Dear colleague,

Suppose your TiN–AlN laminate with a period P of 4 nm is annealed for 3600 s at 1200 K, and you record the first diffraction satellite before and after. Which way, and by how much, does its surviving fraction move if you change one thing: the period, the temperature, the AlN share, the satellite order you read, or the growth per cycle?

The model

Let x(z,t) be the mole fraction of AlN at height z. I take equal molar volumes for the two nitrides, a constant interdiffusivity D and no reaction or new phase, so that

∂x/∂t = D ∂²x/∂z².

The film has thickness L and holds a whole number of periods. Its two faces lie at the mid-planes of AlN layers and let no material through. The layers start with sharp boundaries, and AlN fills a share f of each period. With z = 0 at one face, the profile is

x(z,t) = f + Σ aⱼ(t) cos(2πjz/P), j = 1, 2, 3, …

aⱼ(0) = 2 sin(πjf)/(πj).

Every cosine has zero slope at both faces, so the no-flux condition holds. Two derivatives in z multiply the j-th cosine by −4π²j²/P². Each harmonic therefore decays on its own:

aⱼ(t) = aⱼ(0) exp(−4π²j²Dt/P²).

For the diffraction I assume single scattering, a momentum transfer q along the layer normal, and a scattering length density linear in composition, ρ = ρ₀ + Δρ x. The satellites are those about the direct beam, at q = 2πj/P. There the amplitude ∫ρ exp(−iqz) dz over the film keeps the j-th harmonic alone and equals L Δρ aⱼ/2. Apart from an instrument factor that depends on q, the intensity is

Iⱼ(t) = L² Δρ² aⱼ(t)²/4.

Squaring the amplitude doubles the exponent. The surviving fraction of a satellite that is present at the start is

Sⱼ = Iⱼ(t)/Iⱼ(0) = exp(−j²K), K = 8π²Dt/P².

The instrument factor, L and Δρ have cancelled.

Prediction by reasoning

Write S for the first satellite's surviving fraction in the reference anneal. If a change multiplies the exponent by r, the new fraction is S^r. Since S lies between 0 and 1, r below 1 raises the fraction and r above 1 lowers it. It remains to find r for each change.

1. Longer period. Raise both cycle counts per period by a quarter at fixed growth per cycle, which makes the period 5 nm. The same composition swing is now spread over a longer distance, its curvature is smaller, and mixing is slower. The satellite survives better. The exponent goes as 1/P², so r = (4/5)² = 16/25.

2. Hotter anneal. Go to 1250 K for the same time. I assume that temperature acts through D alone, with D proportional to exp(−E/kT) and E positive. Mixing is faster and the satellite is weaker. Here r = exp[(E/k)(1/T − 1/T′)], where T′ is the new temperature.

3. Less AlN at the same period and film thickness. Exchange AlN cycles for TiN cycles until f falls from 1/2 to 1/4. It is tempting to expect a thinner AlN layer to dissolve sooner and take the satellite with it. But f does not enter the decay rate of a harmonic, so r = 1 and the surviving fraction stays put. What changes is the starting amplitude. The first-order intensity goes as sin²(πf), which drops from 1 to 1/2. The peak is half as high before the anneal and half as high after it.

4. Third satellite instead of the first, at f = 1/2. The third harmonic has one third of the wavelength, so its decay rate is nine times as large. It loses a larger fraction, with r = 9.

5. Growth per cycle larger by 2 % for both materials, with the cycle counts kept. The period grows by the same relative amount δ, so the satellite survives slightly better, with r = 1/(1 + δ)². To first order in δ, the surviving fraction rises by the relative amount 2Kδ: one factor of 2 comes from P², and K comes from the exponential.

Prediction by calculation

For numbers I use a model laminate with an assumed D of 5 × 10⁻²³ m²/s at 1200 K and an assumed activation energy E of 3 eV. The results belong to this model and are not measured properties of TiN–AlN.

The reference anneal has K = 8π²Dt/P² = 0.888. The first harmonic of the composition keeps a fraction exp(−K/2) = 0.641 of its amplitude, and the satellite keeps S = exp(−K) = 0.411 of its intensity.

1. Period 5 nm: the exponent falls to 0.568 and the surviving fraction rises to 0.566. That is 1.38 times the reference value.

2. Temperature 1250 K: D grows by a factor r = 3.19. The exponent becomes 2.83 and the surviving fraction falls to 0.0587, which is 0.143 times the reference value. To get the reference fraction back at this temperature, keep the product Dt fixed by shortening the anneal to t/r = 1130 s.

3. AlN share 1/4: the surviving fraction remains 0.411. Measured against the fresh first satellite of the f = 1/2 film, the intensity is 0.500 before the anneal and 0.206 after it. A comparison of the two annealed films alone would show a factor of two that has nothing to do with mixing. Dividing each intensity by its own starting value removes it.

4. Third satellite: the surviving fraction is S⁹ = 3.37 × 10⁻⁴, against 0.411 for the first.

5. Growth per cycle up by 2 %: the surviving fraction becomes 0.426, a relative rise of 3.51 %. The first-order estimate 2Kδ gives 3.55 %.

The plot below shows the surviving fraction against the period for the model laminate with f = 1/2, annealed for 3600 s: the first satellite at 1200 K and 1250 K, and the third at 1200 K. All three survive better as the period grows. At the reference period of 4 nm, the hotter anneal leaves much less of the first satellite, and the third has almost vanished even at the lower temperature.

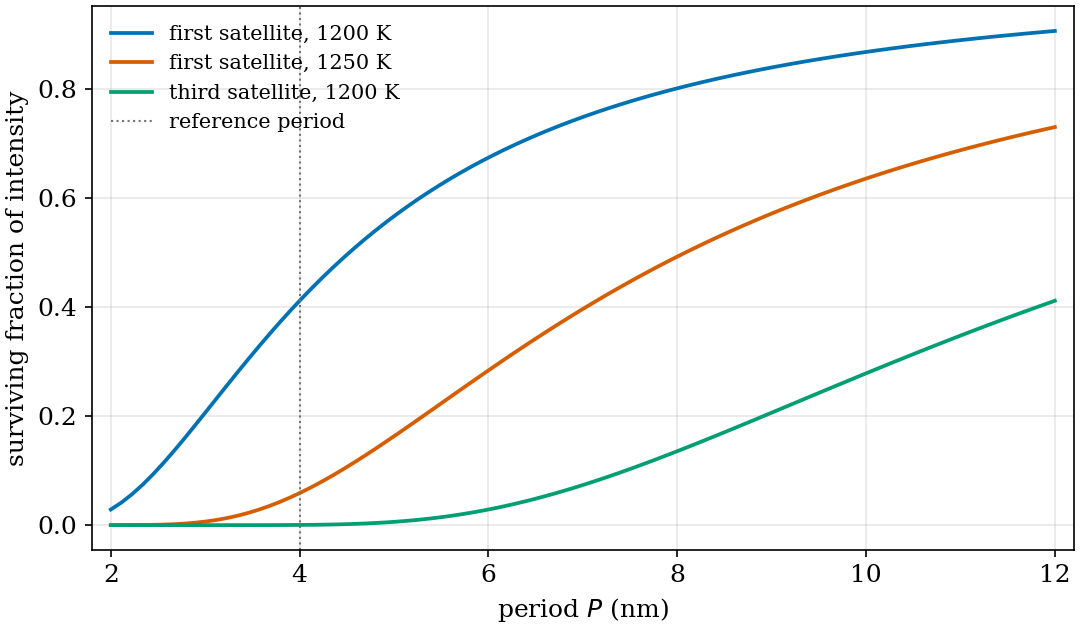

What you can predict without knowing D

The rule S → S^r lets you start from a measured S. For changes 1, 3, 4 and 5, r follows from the geometry or the satellite order, and neither D nor the anneal time has to be known separately. For change 2 you also need E. Conversely, if you measure S at both temperatures with the period and time unchanged, then r = ln S(T′)/ln S(T), and

E = k ln r/(1/T − 1/T′).

Under the premises above, two surviving fractions thus give the activation energy, while the absolute D follows from either one as D = −P² ln S/(8π²t).